## Question

In a model gate oxide, a proton or deuteron hops between two neighbouring oxygen atoms. Transfer requires the oxygen atoms to approach each other first, at an energy cost $E_m$. In this compressed state the barrier is a parabola of height $E_L$ above $E_m$ and half-width $a$ at its base ($L$ = H, D).

The base system has these assumed parameters:

- $E_m$ = 0.05 eV and $a$ = 0.30 Å, equal for both isotopes
- $E_H$ = 0.30 eV
- $E_D=E_H+\Delta$ with $\Delta$ = 0.03 eV. Here $\Delta$ is the zero-point energy that H loses between the reactant and the barrier top, minus the corresponding loss for D.
- a heavy-atom contribution $\delta$ = 0.5 amu to the tunnelling mass $m_L=M_L+\delta$

The atomic masses are $M_H$ = 1.008 amu and $M_D$ = 2.014 amu.

Predict the sign and size of the change in $\ln(k_H/k_D)$, first by reasoning and then by calculation, when one condition is changed and all others are kept. The new parameter values in (a) to (d) are assumed as well. Parts (a) to (d) refer to the limit $T\to0$, except where a temperature is stated.

- **(a)** $a$ rises to 0.33 Å.
- **(b)** $\delta$ rises to 1.0 amu.
- **(c)** $E_m$ rises to 0.08 eV. Give also the change of each rate at 30 K.
- **(d)** $\Delta$ vanishes.
- **(e)** The temperature rises from 30 K to 60 K.

## The result to be used

Let $\varepsilon$ be the energy above $E_m$. No transfer occurs for $\varepsilon<0$. The barrier is $V(x)=E_L(1-x^2/a^2)$, measured from $E_m$, and for $0\le\varepsilon<E_L$ the semiclassical tunnelling exponent between the turning points $\pm x_t$ is

$$\frac{2}{\hbar}\int_{-x_t}^{x_t}\sqrt{2m_L(V-\varepsilon)}\,dx=c_L(E_L-\varepsilon),\qquad c_L=\frac{\pi a}{\hbar}\sqrt{\frac{2m_L}{E_L}} .$$

At $\varepsilon=0$ it equals

$$S_L=c_LE_L=\frac{\pi a}{\hbar}\sqrt{2m_LE_L}.$$

The model takes the transmission as $1/(1+e^{c_L(E_L-\varepsilon)})$ for all $\varepsilon\ge0$, and a temperature-independent prefactor $A$ common to both isotopes. Averaging over a Boltzmann distribution, with $u=\varepsilon/k_BT$ and $y_L=c_Lk_BT$, gives

$$k_L=A\,e^{-E_m/k_BT}\int_0^\infty\frac{e^{-u}\,du}{1+e^{S_L-y_Lu}} .$$

For $t>0$, $t-t^2\le t/(1+t)\le t$. With $t=e^{-(S_L-y_Lu)}$ and $y_L<1/2$, integration yields

$$k_L=A\,e^{-E_m/k_BT}\,\frac{e^{-S_L}}{1-y_L}(1-r_L),\qquad 0\le r_L\le e^{-S_L}\frac{1-y_L}{1-2y_L}.$$

In the cases below, the terms $r_L$ alter $\ln(k_H/k_D)$ by at most 1.4 × 10⁻⁶, and they are dropped. Then

$$\ln\frac{k_H}{k_D}=S_D-S_H+\ln\frac{1-y_D}{1-y_H}.$$

As $T\to0$ this tends to the plateau

$$\Lambda=\frac{\pi a}{\hbar}\left[\sqrt{2m_DE_D}-\sqrt{2m_HE_H}\right].$$

The apparent activation energy follows from the same rate expression:

$$-\frac{d\ln k_L}{d(1/k_BT)}=E_m+\frac{c_L(k_BT)^2}{1-c_Lk_BT}\;\longrightarrow\;E_m .$$

Both isotopes therefore have the limiting slope $-E_m/k_B$ in a plot of $\ln k_L$ against $1/T$.

For the base system, $S_H$ = 13.9 and $S_D$ = 18.8. Hence $\Lambda$ = 4.91, and the plateau ratio is $k_H/k_D$ = 136.

## Solution

### (a) Wider barrier

**Reasoning.** Both exponents are proportional to $a$, so their difference is too. The effect grows, and $\Lambda$ rises by the same fraction as $a$, namely 10 %.

**Calculation.** $\Lambda$ becomes 5.40, a rise of 0.491. The ratio $k_H/k_D$ rises to 222. Both rates fall, the D rate by the larger factor.

### (b) More heavy-atom motion

**Reasoning.** The added mass is the same for both isotopes, but it is a larger fraction of $m_H$ than of $m_D$. The derivative is

$$\frac{d\Lambda}{d\delta}=\frac12\left(\frac{S_D}{m_D}-\frac{S_H}{m_H}\right).$$

It is negative if $m_D/m_H>E_D/E_H$. At the new $\delta$ these ratios are 1.50 and 1.10. Since $m_D/m_H$ decreases as $\delta$ grows, the condition holds throughout the change, and the effect shrinks.

The second derivative is $\frac14(S_H/m_H^2-S_D/m_D^2)$. It is positive under the same condition, because $m_D>m_H$. The curve therefore lies above its initial tangent, and the fall is smaller than the tangent estimate of 0.431.

**Calculation.** $\Lambda$ becomes 4.56, a fall of 0.352. The ratio $k_H/k_D$ drops to 95.5.

### (c) Costlier compression

**Reasoning.** $E_m$ enters each rate through the common factor $e^{-E_m/k_BT}$ alone, since $E_L$ is measured from $E_m$ and is kept. This factor cancels in the ratio. The isotope effect does not change, while both limiting slopes steepen equally.

**Calculation.** The change in $\Lambda$ is zero. With $E_m'$ the new value, each rate at 30 K is multiplied by $e^{-(E_m'-E_m)/k_BT}$ = 9.12 × 10⁻⁶.

### (d) No difference in zero-point loss

**Reasoning.** $S_H$ stays fixed and the D barrier falls to $E_H$, so the effect shrinks. The D barrier loses the fraction $f=\Delta/E_D$. Because $1-\sqrt{1-f}>f/2$, the fall in $\Lambda$ exceeds $S_Df/2$ = 0.854.

**Calculation.** $\Lambda$ becomes 4.04, a fall of 0.874. The remaining ratio, $k_H/k_D$ = 56.7, comes from the mass difference alone.

$\Lambda$ is plotted against $\delta$ for the base system, for the wider barrier with $a$ = 0.33 Å, and for $\Delta=0$; $E_H$ = 0.30 eV throughout, and $a$ = 0.30 Å and $\Delta$ = 0.03 eV where they are not changed. All three curves fall as $\delta$ grows, and they flatten on the way. The wider barrier lifts the curve above the base system, and removing $\Delta$ lowers it.

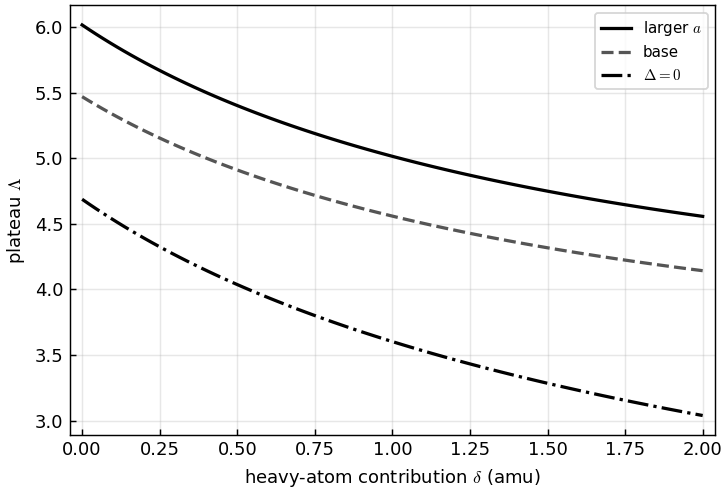

### (e) Higher temperature

**Reasoning.** Since $m_D/E_D>m_H/E_H$, one has $c_D>c_H$ and $y_D>y_H$. Thermal excitation above $E_m$ thus helps D by the larger factor, and the effect decreases. Its distance below the plateau is

$$\ln\frac{1-y_H}{1-y_D}=\sum_{n=1}^{\infty}\frac{y_D^n-y_H^n}{n}.$$

Doubling $T$ multiplies the $n$th term by $2^n$, so this distance more than doubles.

**Calculation.** The distance grows from 0.0319 to 0.0753. Thus $\ln(k_H/k_D)$ falls from 4.879 to 4.836, a fall of 0.89 %. Over the same interval the factor $e^{-E_m/k_BT}$ in each rate is multiplied by 1.58 × 10⁴.

## Summary of answers

| Case | $\ln(k_H/k_D)$ | Change | $k_H/k_D$ |
|---|---:|---:|---:|
| Base, $T\to0$ | 4.91 | reference | 136 |
| (a) larger $a$ | 5.40 | 0.491 | 222 |
| (b) larger $\delta$ | 4.56 | −0.352 | 95.5 |
| (c) larger $E_m$ | 4.91 | 0 | 136 |
| (d) $\Delta=0$ | 4.04 | −0.874 | 56.7 |
| (e) 30 K to 60 K | 4.879 to 4.836 | −0.0435 | 132 to 126 |